# Strong orthogonality and Arai's theorem: six annotated problems

**Conventions.** The coordinate $x$ holds position and spin, and $\int dx$ includes the spin sum. The one-electron space is spanned by finitely many orthonormal spin orbitals $\chi_p$, and a one-electron function is identified with its column of coefficients. A geminal is a normalised antisymmetric two-electron function,

$$g_I(x_1,x_2)=\sum_{pq}(C_I)_{pq}\,\chi_p(x_1)\chi_q(x_2),\qquad C_I^T=-C_I,\qquad \operatorname{tr}C_I^\dagger C_I=1,$$

where the coefficients may be complex. Geminals are *strongly orthogonal* if, for all $x_2$ and $x_3$,

$$\int g_I^*(x_1,x_2)\,g_J(x_1,x_3)\,dx_1=0\qquad(I\neq J).\tag{1}$$

## Problem 1. From the integral to a matrix

Express (1) through the coefficient matrices. Does $\langle g_I|g_J\rangle=0$ imply it?

**Solution.**

*On doing the integral.* Orthonormality identifies the first indices of the two matrices and leaves

$$\sum_{qs}(C_I^\dagger C_J)_{qs}\,\chi_q^*(x_2)\chi_s(x_3).$$

The products $\chi_q^*(x_2)\chi_s(x_3)$ are linearly independent, so (1) is equivalent to

$$C_I^\dagger C_J=0.\tag{2}$$

*On the word "strongly".* Setting $x_3=x_2$ and integrating gives $\langle g_I|g_J\rangle=\operatorname{tr}C_I^\dagger C_J$. Ordinary orthogonality asks for a vanishing trace, strong orthogonality for a vanishing matrix.

*On a counterexample.* Over orthonormal spatial orbitals a singlet geminal has

$$C=D\otimes\omega,\qquad \omega=\frac1{\sqrt2}\begin{pmatrix}0&1\\-1&0\end{pmatrix},$$

with $D$ symmetric and $\operatorname{tr}D^\dagger D=1$. Since $\omega^\dagger\omega$ is half the unit matrix, (2) becomes $D_I^\dagger D_J=0$. The pair $D_\pm=\operatorname{diag}(1,\pm1)/\sqrt2$ gives $D_+^\dagger D_-=\operatorname{diag}(1,-1)/2$, which is traceless but not zero. These two geminals are orthogonal without being strongly orthogonal.

## Problem 2. Finding the subspaces

Show that (2) holds if and only if the geminals can be expanded in mutually orthogonal one-electron subspaces.

**Solution.**

*On where the subspaces come from.* Let $V_I$ be the span of the columns of $C_I$. The element $(C_I^\dagger C_J)_{qs}$ is the scalar product of column $q$ of $C_I$ with column $s$ of $C_J$. Hence (2) says that $V_I\perp V_J$.

*On the second electron.* The columns describe electron 1; antisymmetry puts electron 2 in the same subspace. If $P_I$ is the orthogonal projector onto $V_I$, then $P_IC_I=C_I$. Transposing and using $C_I^T=-C_I$ gives $C_IP_I^T=C_I$, so $C_I=P_IC_IP_I^T$.

Let the columns of $Q_I$ be an orthonormal basis of $V_I$, so that $P_I=Q_IQ_I^\dagger$. Then

$$C_I=Q_IK_IQ_I^T,\qquad K_I=Q_I^\dagger C_IQ_I^*.$$

With the orbitals $\varphi^I_k=\sum_p\chi_p(Q_I)_{pk}$ this reads

$$g_I(x_1,x_2)=\sum_{kl}(K_I)_{kl}\,\varphi^I_k(x_1)\varphi^I_l(x_2).\tag{3}$$

*On the converse.* If expansions (3) exist with $Q_I^\dagger Q_J=0$, then

$$C_I^\dagger C_J=Q_I^*K_I^\dagger\,(Q_I^\dagger Q_J)\,K_JQ_J^T=0.$$

*On "disjoint".* Orthogonal subspaces have no nonzero vector in common, and their bases join into one orthonormal set in which no orbital serves two geminals. The statement concerns this adapted set: an original orbital $\chi_p$ may contribute to several geminals.

## Problem 3. The density-matrix form

Define $\gamma_I(x,x')=2\int g_I(x,y)\,g_I^*(x',y)\,dy$. Show that (2) is equivalent to $\gamma_I\gamma_J=0$, and identify $V_I$.

**Solution.**

*On the forward direction.* The matrix of this kernel is $\gamma_I=2C_IC_I^\dagger$, with trace 2. Therefore $\gamma_I\gamma_J=4C_I(C_I^\dagger C_J)C_J^\dagger$, which vanishes under (2).

*On the way back.* The outer factors may be singular and cannot be cancelled. Take the trace instead:

$$\Delta_{IJ}\equiv\operatorname{tr}\gamma_I\gamma_J=4\sum_{qs}\left|(C_I^\dagger C_J)_{qs}\right|^2.\tag{4}$$

If $\gamma_I\gamma_J=0$, this sum of non-negative terms vanishes, and (2) follows. The single number $\Delta_{IJ}$ thus decides strong orthogonality.

*On the meaning of $V_I$.* For any column $z$, $z^\dagger\gamma_Iz=2\|C_I^\dagger z\|^2$. The null space of $\gamma_I$ is therefore the orthogonal complement of $V_I$, and $V_I$ is spanned by the natural spin orbitals (eigenvectors of $\gamma_I$) with nonzero occupation $n^I_k$. Choosing these as the $\varphi^I_k$ gives

$$\Delta_{IJ}=\sum_{kl}n^I_k\,n^J_l\,\left|\langle\varphi^I_k|\varphi^J_l\rangle\right|^2.\tag{5}$$

**Arai's theorem.** For antisymmetric geminals in a finite orthonormal basis, the following statements, each taken for all $I\neq J$, are equivalent:

1. The geminals are strongly orthogonal.
2. They expand in mutually orthogonal, and hence disjoint, one-electron subspaces.
3. $C_I^\dagger C_J=0$.
4. $\gamma_I\gamma_J=0$.

## Problem 4. The product of two geminals

Let $c_p^\dagger$ create $\chi_p$, so that $G_I=2^{-1/2}\sum_{pq}(C_I)_{pq}c_p^\dagger c_q^\dagger$ creates $g_I$. Find the norm of $\Psi=G_AG_B|0\rangle$, and show how strong orthogonality simplifies expectation values.

**Solution.**

*On the norm.* By Wick's theorem, $\langle\Psi|\Psi\rangle$ is $1/4$ times a signed sum over the 24 permutations of four indices. The four permutations that keep each pair in place give 1 each. The four that exchange the pairs give $|\langle g_A|g_B\rangle|^2$ each. The remaining 16 split the pairs, and by antisymmetry each gives

$$-\sum_{pqrs}(C_A)^*_{pq}(C_B)^*_{rs}(C_A)_{pr}(C_B)_{qs}=-\frac{\Delta_{AB}}4.$$

Hence

$$\langle\Psi|\Psi\rangle=1+|\langle g_A|g_B\rangle|^2-\Delta_{AB}.\tag{6}$$

Strongly orthogonal geminals give a normalised product. For the pair $D_\pm$ of Problem 1, both density matrices are half the $4\times4$ unit matrix. Then $\Delta=1$, and the product of these orthogonal geminals vanishes.

*On counting electrons.* Assume strong orthogonality, and let $N_A$ count the electrons in $V_A$. By (3), $[N_A,G_A]=2G_A$ and $[N_A,G_B]=0$, so $N_A\Psi=2\Psi$. An operator that moves one electron between $V_A$ and $V_B$ changes this eigenvalue and has zero expectation value.

A number-conserving operator built from orbitals of $V_A$ commutes with $G_B$. Since $G_B^\dagger G_B$ acts as 1 on states with $V_B$ empty, such an operator has the same expectation value in $\Psi$ as in $g_A$.

## Problem 5. Bond geminals of rectangular H₄

Atoms 1, 2, 3, 4 lie in order around a rectangle. Sides 12 and 34 have length $a$, and sides 23 and 41 have length $b$. Each atom carries one normalised Gaussian $f_i\propto\exp(-\zeta|\mathbf r-\mathbf R_i|^2)$. Which forms can two real, strongly orthogonal singlet geminals take? Are geminals built from $f_1,f_2$ and from $f_3,f_4$ strongly orthogonal?

**Solution.**

*On sharing four orbitals.* The theorem requires $\operatorname{rank}D_A+\operatorname{rank}D_B\le4$. A geminal of rank one is a doubly occupied orbital. If both geminals are to go beyond that form, both have rank two, and their subspaces are orthogonal complements. Diagonalising the real symmetric $D_I$ then gives the perfect-pairing spatial factor

$$\cos\theta_I\;u_I(\mathbf r_1)u_I(\mathbf r_2)-\sin\theta_I\;v_I(\mathbf r_1)v_I(\mathbf r_2),\tag{7}$$

with orthonormal $u_I,v_I$. The spin-orbital occupations are $\cos^2\theta_I$ and $\sin^2\theta_I$, each occurring twice.

*On using different atoms.* Two of the Gaussians a distance $d$ apart overlap by $e^{-\zeta d^2/2}$. Call the overlaps along the sides $s_a$ and $s_b$; along a diagonal the overlap is $s_as_b$. Take $\theta_A=\theta_B=\theta$ and

$$u_A=\frac{f_1+f_2}{\sqrt{2+2s_a}},\qquad v_A=\frac{f_1-f_2}{\sqrt{2-2s_a}},$$

with $f_4,f_3$ replacing $f_1,f_2$ for $B$. Then

$$\langle u_A|u_B\rangle=\frac{2s_b+2s_as_b}{2+2s_a}=s_b,\qquad \langle v_A|v_B\rangle=\frac{2s_b-2s_as_b}{2-2s_a}=s_b,$$

and all overlaps between a $u$ and a $v$ vanish. Equations (7) and (5) give

$$\langle g_A|g_B\rangle=s_b^2,\qquad \Delta_{AB}=2s_b^2(\cos^4\theta+\sin^4\theta)\ge s_b^2>0.$$

The four Gaussians are linearly independent, so the two spans are disjoint. They are not orthogonal, and no $\theta$ satisfies (1).

For an assumed exponent $\zeta$ = 1 Å⁻², with $b$ = 1.5 Å and $\theta$ = 0.3 rad, the model has $s_b$ = 0.325 and $\Delta_{AB}$ = 0.177. By (6), the squared norm of the product is 0.834.

## Problem 6. Orthogonal subspaces and the energy of H₄

Make the two bond subspaces orthogonal. Then minimise the energy of $\Psi$ over $\theta$ in a Hubbard model of the rectangle, and compare with full configuration interaction (FCI).

**Solution.**

*On the repair.* Put $\tilde u_A=\lambda u_A+\mu u_B$ and $\tilde u_B=\mu u_A+\lambda u_B$, and likewise for $v$, with

$$\lambda,\mu=\tfrac12\left[(1+s_b)^{-1/2}\pm(1-s_b)^{-1/2}\right].$$

These satisfy $\lambda^2+\mu^2+2\lambda\mu s_b=1$ and $2\lambda\mu+(\lambda^2+\mu^2)s_b=0$, so the four new orbitals are orthonormal. Geminals (7) built from them are strongly orthogonal by the theorem. Define orthonormal site orbitals $w_{1,2}=(\tilde u_A\pm\tilde v_A)/\sqrt2$ and $w_{4,3}=(\tilde u_B\pm\tilde v_B)/\sqrt2$.

*On the Hamiltonian.* In the site orbitals, assume

$$H=-t_a\sum_\sigma\left(c_{1\sigma}^\dagger c_{2\sigma}+c_{4\sigma}^\dagger c_{3\sigma}+\text{h.c.}\right)+U\sum_i n_{i\uparrow}n_{i\downarrow}+H_b,$$

$$H_b=-t_b\sum_\sigma\left(c_{1\sigma}^\dagger c_{4\sigma}+c_{2\sigma}^\dagger c_{3\sigma}+\text{h.c.}\right).$$

Here $n_{i\sigma}=c_{i\sigma}^\dagger c_{i\sigma}$, constant terms are set to zero, and $t_a>0$, $t_b\ge0$, $U>0$ are independent parameters.

*On the energy.* The term $H_b$ moves one electron between the subspaces, so $\langle H_b\rangle=0$ by Problem 4. The rest is a sum of two bond Hamiltonians. Within a bond, $\tilde u\tilde u+\tilde v\tilde v$ has both electrons on the same site and $\tilde u\tilde u-\tilde v\tilde v$ has them on different sites. In the basis $\tilde u\tilde u,\tilde v\tilde v$ each bond Hamiltonian is therefore

$$\begin{pmatrix}-2t_a+U/2&U/2\\U/2&2t_a+U/2\end{pmatrix}.$$

The vector $(\cos\theta,-\sin\theta)$ on both bonds gives

$$E(\theta)=U-4t_a\cos2\theta-U\sin2\theta.$$

The minimum lies at $\tan2\theta=U/(4t_a)$ with $0<\theta<\pi/4$, where

$$E_{\min}=U-\sqrt{U^2+16t_a^2}.$$

*On what the product misses.* At this angle $\Psi$ is an eigenstate of $H-H_b$, so $(H-E_{\min})\Psi=H_b\Psi$. In the bond orbitals $H_b$ consists of eight hops, $\tilde u_A\leftrightarrow\tilde u_B$ and $\tilde v_A\leftrightarrow\tilde v_B$ for either spin and direction. They lead to mutually orthogonal states, each of squared norm $t_b^2\cos^2\theta\sin^2\theta$. Thus

$$\|H_b\Psi\|=\sqrt2\,t_b\sin2\theta=\frac{\sqrt2\,t_bU}{\sqrt{U^2+16t_a^2}}.$$

For $t_b>0$ the product is not an eigenstate, and by the variational principle the FCI energy lies strictly below $E_{\min}$.

*On the numbers.* With assumed values $t_a$ = 3 eV and $U$ = 8 eV, the model gives $\theta$ = 0.294 rad and $E_{\min}$ = -6.422 eV, against -4.000 eV for the single determinant $\theta=0$. Each $\tilde u$ holds 1.832 electrons and each $\tilde v$ holds 0.168.

The table lists, for assumed values of $t_b$, the lowest eigenvalue $E_{\rm FCI}$ of $H$ among the 36 determinants with two electrons of each spin. The last row, with $t_b=t_a$, represents the square.

| $t_b$ (eV) | $E_{\rm FCI}$ (eV) | $E_{\min}-E_{\rm FCI}$ (eV) | $\lVert H_b\Psi\rVert$ (eV) |
|---|---|---|---|
| 0 | -6.422 | 0 | 0 |
| 1 | -6.469 | 0.047 | 0.784 |
| 2 | -6.690 | 0.267 | 1.569 |
| 3 | -7.647 | 1.224 | 2.353 |

The energy difference grows down the table. Arai's theorem fixes two electrons in each bond subspace, which makes $E_{\min}$ independent of $t_b$, while $H_b$ couples the product to states with three electrons in one subspace and one in the other.

The plot below shows $E_{\rm FCI}$ against $t_b$ at fixed $t_a$ = 3 eV and $U$ = 8 eV, with the energies of the geminal product and of the single determinant as horizontal lines. The product is exact at $t_b=0$ and stays close to FCI while the bonds are weakly coupled. The FCI curve then falls ever more steeply and lies 1.224 eV below $E_{\min}$ at the square, $t_b=t_a$.

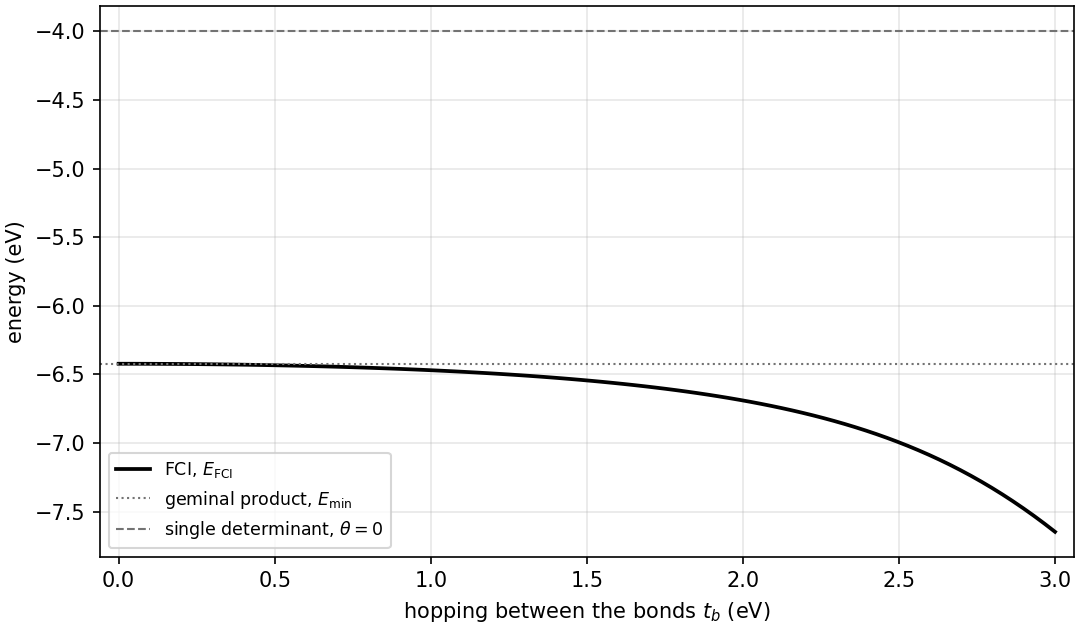

